Mean wirelength at the three-dimensional threshold p = 2/3

Problem

A model of random logic has G = 2¹⁸ gates joined by two-terminal wires. Every block of g gates, from one gate to the whole circuit, has t·g^p external terminals (Rent's rule), with p = 2/3 and an assumed t = 4. The gates occupy either one square tier, 512 gates on a side (dimension d = 2), or a cube of 64 bonded tiers (d = 3). The assumed pitch a = 2 µm holds along every axis (isotropic tiers); vias take no area.

Placement is hierarchical: each block splits into 2^d equal sub-blocks. A wire between sub-blocks picks its pair uniformly, and its ends are uniform and independent within them. Lengths are Manhattan distances; wires leaving the circuit are excluded.

Find the mean and total wirelengths, the gain L₂/L₃ in mean length, and the gain at G = 2²⁴.

Solution

1. Wires per level. Take 0 < p < 1. A level-k block has λ = 2^k gates on a side, and G = 2^(dK). All level-k blocks together have tG·r^k terminals, where r = 2^(d(p−1)) < 1. Each wire joining sibling blocks removes two terminals from the next level, so

n_k = (tG/2)(1 − r)r^k, k = 0, …, K − 1.

The sum is N = (t/2)(G − G^p), independent of d.

2. Length per level. Along an axis on which two siblings are offset, the mean separation is λa. Along any other axis it is

(2a/λ²) Σ s(λ − s) = a(λ − 1/λ)/3, with s = 0, …, λ − 1.

Of a block's 2^d − 1 siblings, 2^(d−1) are offset along a given axis: probability q = 2^(d−1)/(2^d − 1). Adding the d axes,

ℓ_k = a(Aλ − B/λ), A = d(1 + 2q)/3, B = d(1 − q)/3.

For d = 2: A = 14/9, B = 2/9. For d = 3: A = 15/7, B = 3/7.

3. Average. Define the geometric sum S(x) = (x^K − 1)/(x − 1), with S(1) = K. Then

L_d = Σ n_k ℓ_k/N = a[A·S(2r) − B·S(r/2)]/S(r).

As G → ∞, S(r) and S(r/2) converge, so S(2r) sets the scaling:

• p > 1 − 1/d: 2r > 1, and L_d ∝ (2r)^K = G^(p−1+1/d).
• p = 1 − 1/d: 2r = 1, and L_d ∝ K ∝ log G.
• p < 1 − 1/d: 2r < 1, and L_d saturates.

For p > 2/3 the gain therefore grows as G^(p−1/2)/G^(p−2/3) = G^(1/6).

4. Threshold. At p = 2/3 the circuit has N = 5.16 × 10⁵ wires.

Plane: K = 9, r = 2^(−2/3), giving S(2r) = 26.9, S(r/2) = 1.46, S(r) = 2.66. Hence

L₂ = 31.3 µm, total NL₂ = 16.1 m.

Cube: K = 6, r = 1/2. From level to level the wire count halves and the block side doubles:

L₃ = a[AK − (4/3)B(1 − 4^(−K))]/[2(1 − 2^(−K))] = 12.5 µm, total NL₃ = 6.44 m.

Gain: L₂/L₃ = 2.50.

5. Larger circuit. At G = 2²⁴, K = 12 in the plane and 8 in the cube:

L₂ = 66.5 µm, L₃ = 16.6 µm, gain 3.99.

The gain rises by a factor 1.60, although G^(1/6) doubles. As G → ∞,

L₂/a ≈ (14/9)(1 − 2^(−2/3))G^(1/6)/(2^(1/3) − 1), L₃/a ≈ (5/14) log₂ G,

so at the threshold the gain carries a logarithmic divisor:

L₂/L₃ ≈ 6.20·G^(1/6)/log₂ G.

Compared with a pure G^(1/6) law matched at G = 2¹⁸, the gain from the full sums grows more slowly and approaches the asymptote 6.20·G^(1/6)/log₂ G, which overestimates it for small circuits. The curves are drawn at p = 2/3 with K treated as continuous. The points mark the two circuits worked above, with gains of 2.50 and 3.99.

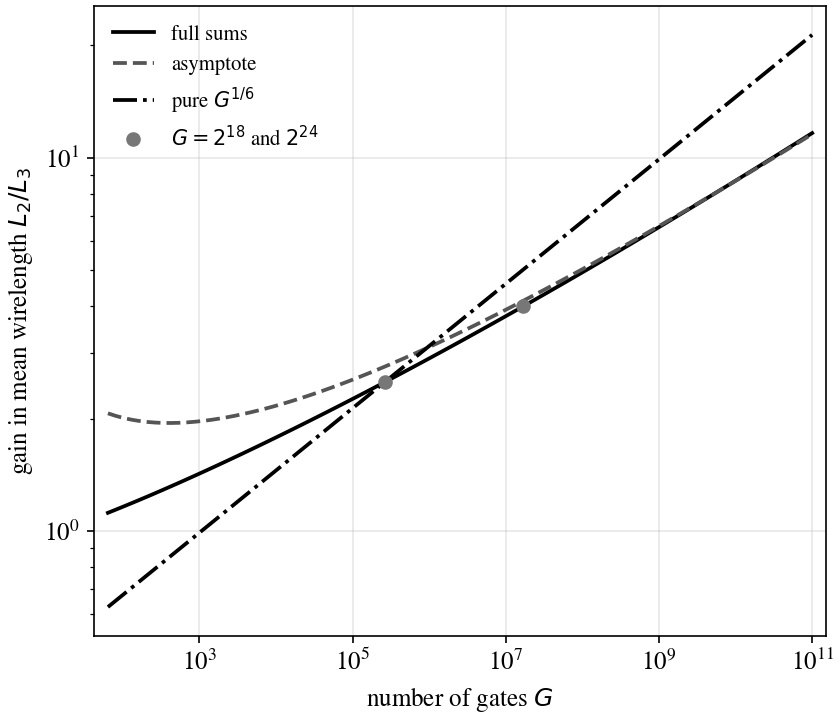

